# Steady growth with two incomplete half-reactions: silicon nitride from silicon tetrachloride and ammonia

A deposition cycle consists of a pulse of silicon tetrachloride, a purge, a pulse of ammonia and a second purge. Suppose that neither pulse converts all the surface sites available to it. The sites missed by one pulse then carry over to later pulses, so the growth per cycle depends on both conversions together. The derivation below follows the sites through one cycle, finds the state that repeats, and obtains the growth from it.

## 1. Sites and premises

The surface has a fixed number $N$ of sites. Each site is in one of two states:

- an **amine site**, which carries reactive hydrogen bound to nitrogen and can capture silicon from silicon tetrachloride;
- a **chloride site**, which carries chlorine bound to captured silicon and can react with ammonia.

Let $h$ be the mean number of reactive hydrogen atoms on an amine site, with $0<h<4$. Write $[\mathrm S]$ for the solid below a site. For three sites, the precursor half-reaction is

$$
3\,[\mathrm S]\mathrm H_h+3\,\mathrm{SiCl_4}\rightarrow 3\,[\mathrm S]\mathrm{SiCl}_{4-h}+3h\,\mathrm{HCl}.
$$

The ammonia half-reaction is

$$
3\,[\mathrm S]\mathrm{SiCl}_{4-h}+4\,\mathrm{NH_3}\rightarrow [\mathrm S]_3(\mathrm{Si_3N_4})\mathrm H_{3h}+(12-3h)\,\mathrm{HCl}.
$$

Both equations balance. In the first, the 12 chlorine atoms supplied are divided into $3(4-h)$ on the surface and $3h$ in hydrogen chloride. In the second, the 12 hydrogen atoms supplied are divided into $3h$ on the surface and $12-3h$ in hydrogen chloride. The three sites therefore regain their $3h$ reactive hydrogen atoms, while the solid has gained one $\mathrm{Si_3N_4}$ unit. This stoichiometry is compatible with a fixed number of sites.

The model rests on the following premises.

1. A precursor pulse converts a fraction $m$ of the amine sites present at its start into chloride sites. Each conversion captures one silicon atom.
2. An ammonia pulse converts a fraction $w$ of the chloride sites present at its start into amine sites.
3. Silicon tetrachloride leaves chloride sites unchanged, and ammonia leaves amine sites unchanged.
4. The purges remove the gases and leave the site states unchanged. Captured silicon stays on the surface.
5. The fractions $m$ and $w$ have the same values in every cycle, with $0<m\leq1$ and $0<w\leq1$.

The fractions refer to the sites available to a pulse, not to all $N$ sites. If half the surface is in the amine state, for example, a precursor pulse converts $m/2$ of all sites.

## 2. Following the sites through one cycle

Number the cycles $n=1,2,3,\ldots$ and start each with the precursor pulse. Let $x_{n-1}$ be the amine fraction of all sites just before cycle $n$. The chloride fraction at that moment is $1-x_{n-1}$.

**Precursor pulse.** By premise 1, the fraction of all sites that captures silicon is

$$
u_n=m\,x_{n-1}.
$$

The amine fraction left over is $(1-m)x_{n-1}$. Since every site is in one of the two states, the chloride fraction after the pulse is

$$
y_n=1-(1-m)x_{n-1}.
$$

This includes the newly formed chloride sites and those left from earlier cycles.

**Ammonia pulse.** By premise 2, a fraction $w\,y_n$ of all sites changes from chloride to amine. These sites join the amine sites that the precursor missed:

$$
x_n=(1-m)x_{n-1}+w\,y_n.
$$

Inserting $y_n$ gives

$$
\begin{aligned}
x_n&=(1-m)x_{n-1}+w-w(1-m)x_{n-1}\\
&=w+(1-m)(1-w)x_{n-1}.
\end{aligned}
$$

With the abbreviation

$$
r=(1-m)(1-w),
$$

the change over a complete cycle is

$$
x_n=w+r\,x_{n-1}.
$$

This is a linear recurrence.

## 3. The repeating state and its growth

In steady growth, the amine fraction before a cycle equals the amine fraction after it. Call this value $x_*$. Setting $x_n=x_{n-1}=x_*$ gives

$$
x_*=w+r\,x_*,\qquad (1-r)x_*=w.
$$

The factor on the left is

$$
1-r=1-(1-m)(1-w)=m+w-mw.
$$

It is positive, because $m+w-mw=m+w(1-m)$ and $m>0$. Division is therefore allowed:

$$
x_*=\frac{w}{m+w-mw}.
$$

The chloride fraction just before the ammonia pulse follows from the expression for $y_n$:

$$
\begin{aligned}
y_*&=1-(1-m)x_*\\
&=\frac{m+w-mw-w+mw}{m+w-mw}\\
&=\frac{m}{m+w-mw}.
\end{aligned}
$$

The fractions $x_*$ and $y_*$ belong to different moments of the cycle, so their sum need not be one.

The silicon captured per site and cycle is $m x_*$. If both half-reactions are complete, $m=w=1$, then $x_*=1$ and each site captures one silicon atom per cycle. The growth relative to full saturation is therefore

$$
\boxed{g=m x_*=\frac{mw}{m+w-mw}}
$$

The ammonia pulse provides a check. It restores the fraction

$$
w y_*=\frac{mw}{m+w-mw}=g
$$

of all sites to the amine state. As many sites are restored as were consumed, which is the condition for a repeating state.

### Why the product $mw$ falls short

Multiplying the two conversions would give $mw$. That product assumes an amine fraction of $w$ before each precursor pulse, as if every site were in the chloride state when ammonia enters. But the precursor has missed some amine sites when $m<1$, and these remain available in the next cycle. The amine fraction is then $w/(m+w-mw)$ instead of $w$.

Since $m+w-mw=1-r\leq1$, the growth satisfies $g\geq mw$. Equality requires $r=0$, which means that at least one half-reaction is complete.

There are also two upper bounds. The relations $g=m x_*$ and $g=w y_*$, with $x_*\leq1$ and $y_*\leq1$, give

$$
mw\leq g\leq \min(m,w).
$$

The relative growth cannot exceed the smaller of the two conversions.

The steady growth $g$ runs between the product $mw$ and the bound $\min(m,w)$ and meets both at $m=1$, as the plot against the precursor conversion $m$ shows for a fixed ammonia conversion $w=$ 0.5. At $m=w$, where the bound has its kink, the growth is 0.333, while the product gives only 0.250.

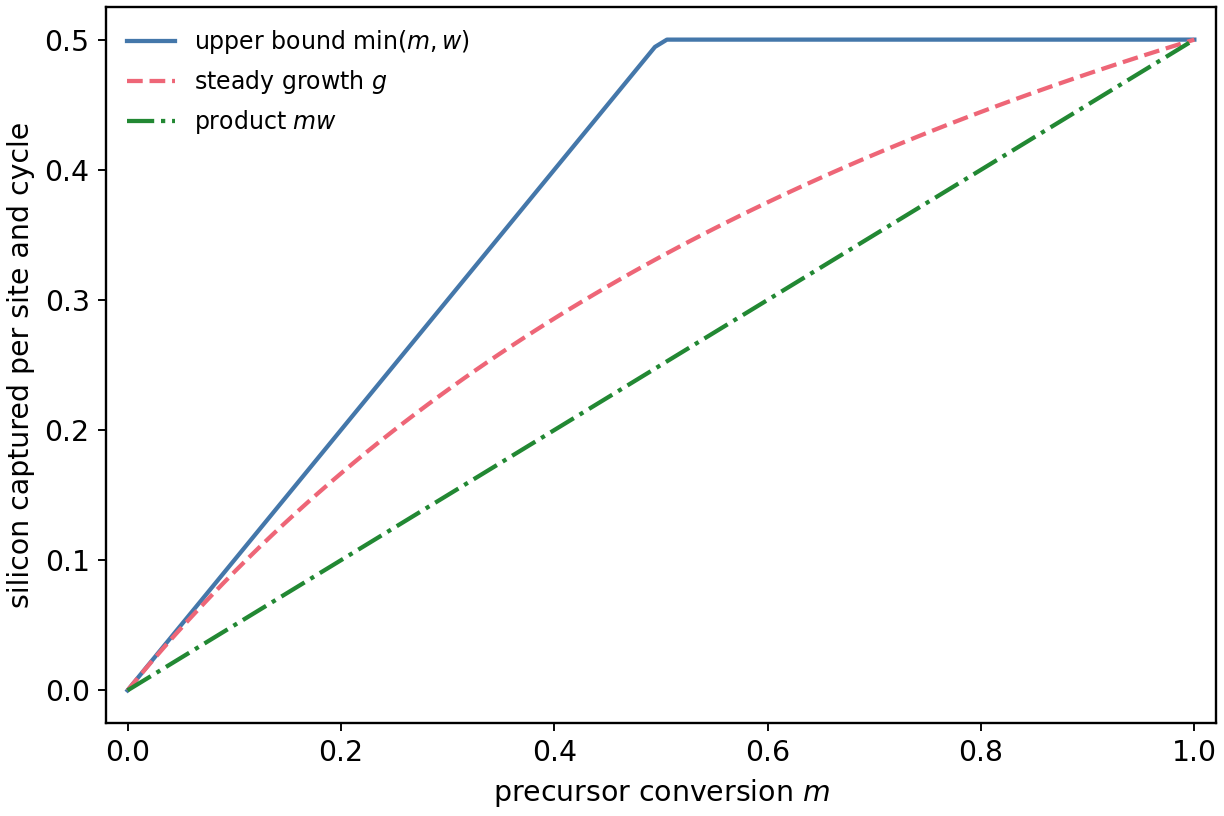

## 4. Approach to steady growth

A repeating state matters for a process if the surface moves towards it. Subtract $x_*=w+r x_*$ from the recurrence:

$$
x_n-x_*=r\,(x_{n-1}-x_*).
$$

Each cycle multiplies the deviation by $r$. After $n$ cycles,

$$
x_n=x_*+r^n(x_0-x_*).
$$

Premise 5 gives $0\leq r<1$, so $x_n$ approaches $x_*$ from any starting fraction $x_0$. Because $r$ is not negative, the deviation keeps its sign until it vanishes. A surface that starts richer in amine sites than the steady state grows faster at first. One that starts poorer grows more slowly.

The thickness after a finite number of cycles requires the accumulated uptake. Let $G_n$ be the number of silicon atoms captured per site in the first $n$ cycles:

$$
G_n=\sum_{k=0}^{n-1}m x_k
=n m x_*+m(x_0-x_*)\sum_{k=0}^{n-1}r^k.
$$

The geometric sum equals $(1-r^n)/(1-r)$. Moreover, $m x_*=g$ and $m/(1-r)=y_*$. Hence

$$
G_n=ng+y_*(x_0-x_*)(1-r^n).
$$

The first term is steady growth. The second is the contribution of the starting surface, and it tends to the constant $y_*(x_0-x_*)$. The initial surface thus shifts the line of accumulated uptake against cycle number, while the final slope remains $g$.

## 5. Reciprocals and waiting times

Dividing the denominator of the growth formula by its numerator gives

$$
\frac1g=\frac1m+\frac1w-1.
$$

This form has a direct meaning if the fractions are also read as independent probabilities for each available site. This reading is an additional premise, used in this section for interpretation.

Start with a site in the amine state before a precursor pulse. Let $J$ be the number of precursor pulses up to and including the one that captures silicon. Its probability distribution is $m(1-m)^{J-1}$, with mean $1/m$. Let $K$ be the number of subsequent ammonia pulses up to and including the one that restores the site. Its mean is $1/w$.

The first of these ammonia pulses belongs to the same cycle as the capture. The site is therefore restored in cycle $J+K-1$ and is ready for the precursor pulse of the next cycle. One complete turn takes

$$
J+K-1
$$

cycles, with mean $1/m+1/w-1$. One silicon atom is captured per turn. By the renewal theorem for independent turns of finite mean length, the long-run capture rate per cycle is the reciprocal of this mean, which is $g$. The term $-1$ accounts for the cycle shared by the capture and the first attempt at restoration.

## 6. Which pulse should be improved?

Differentiate $1/g=1/m+1/w-1$ with respect to $m$ at fixed $w$:

$$
-\frac{1}{g^2}\frac{\partial g}{\partial m}=-\frac1{m^2}.
$$

Together with the same step for $w$, this gives

$$
\frac{\partial g}{\partial m}=\left(\frac gm\right)^2=x_*^2,
\qquad
\frac{\partial g}{\partial w}=\left(\frac gw\right)^2=y_*^2.
$$

Both derivatives are positive. Their ratio is $(w/m)^2$, so a small equal increase in conversion brings more growth when it is applied to the less complete half-reaction.

One way to raise a conversion is to repeat a pulse before changing to the other reactant. Assume that each repeated precursor pulse again converts the fraction $m$ of the amine sites still present. After $j$ such pulses, the fraction $(1-m)^j$ of the initial amine sites remains. The combined conversion is

$$
m_j=1-(1-m)^j.
$$

Likewise, $j$ successive ammonia pulses give $w_j=1-(1-w)^j$. The growth formula applies with these combined fractions, since its derivation uses the total conversion in each half-cycle.

As $j$ grows, $m_j$ tends to one and the relative growth tends to $w$. Repeating the ammonia pulse instead makes it tend to $m$. This suggests a way to obtain the two fractions from growth data under the stated premises:

1. Complete both half-reactions to find the saturated growth per cycle.
2. Complete the precursor half-reaction and keep the ammonia pulse under study. The relative growth is $w$.
3. Complete the ammonia half-reaction and keep the precursor pulse under study. The relative growth is $m$.
4. Insert both values into the boxed formula to predict the growth when both short pulses are used.

A measurement with both short pulses then tests the premises, because no free parameter is left.

## 7. Numerical illustration

Take silicon tetrachloride and ammonia pulses with $m=$ 0.5 and $w=$ 0.5. The initial surface is fully amine-terminated, so $x_0=1$.

The factor by which a deviation shrinks per cycle is $r=$ 0.250. The steady amine fraction before the precursor pulse is $x_*=$ 0.667, and the steady chloride fraction before the ammonia pulse is $y_*=$ 0.667. The relative growth per cycle is

$g=$ **0.333**.

The product $mw$ would give 0.250. The difference comes from the amine sites that the precursor missed and that remain available.

The recurrence gives the first four cycles:

| Cycle | Amine fraction before precursor | Silicon captured per site | Chloride fraction before ammonia |
|---:|---:|---:|---:|
| 1 | 1 | 0.500 | 0.500 |
| 2 | 0.750 | 0.375 | 0.625 |
| 3 | 0.688 | 0.344 | 0.656 |
| 4 | 0.672 | 0.336 | 0.664 |

In cycle 4, the uptake exceeds its steady value by 0.78 percent.

**Thickness.** Let each captured silicon atom add the same film volume, and let the saturated growth per cycle have the assumed value 0.1 nm. The steady growth is then 0.0333 nm per cycle. A target of 5 nm requires an accumulated uptake of 50 silicon atoms per site.

The starting surface contributes 0.222 silicon atoms per site once $r^n$ has died away. Solving $ng+y_*(x_0-x_*)=G_n$ for the target and rounding up gives 150 cycles. The full expression for $G_n$, including $r^n$, confirms this count: the uptake is 49.889 after 149 cycles and 50.222 after 150. With both half-reactions complete, 50 cycles would suffice. These thicknesses and cycle counts belong to the model with its assumed saturated growth.

**Repeated pulses.** The combined conversions of section 6 give the following steady growth:

| Pulses in one cycle | Precursor conversion | Ammonia conversion | Relative growth per cycle |
|---|---:|---:|---:|
| One precursor, one ammonia | 0.5 | 0.5 | 0.333 |
| Two precursor, one ammonia | 0.750 | 0.5 | 0.429 |
| One precursor, two ammonia | 0.5 | 0.750 | 0.429 |
| Two precursor, two ammonia | 0.750 | 0.750 | 0.600 |

The last schedule uses as many pulses of each reactant as two ordinary cycles. Two ordinary cycles capture 0.667 silicon atoms per site, compared with 0.600 for the schedule with doubled pulses. For these conversions, alternating the reactants yields more growth from the same number of pulses. Doubling both pulses yields more growth per cycle.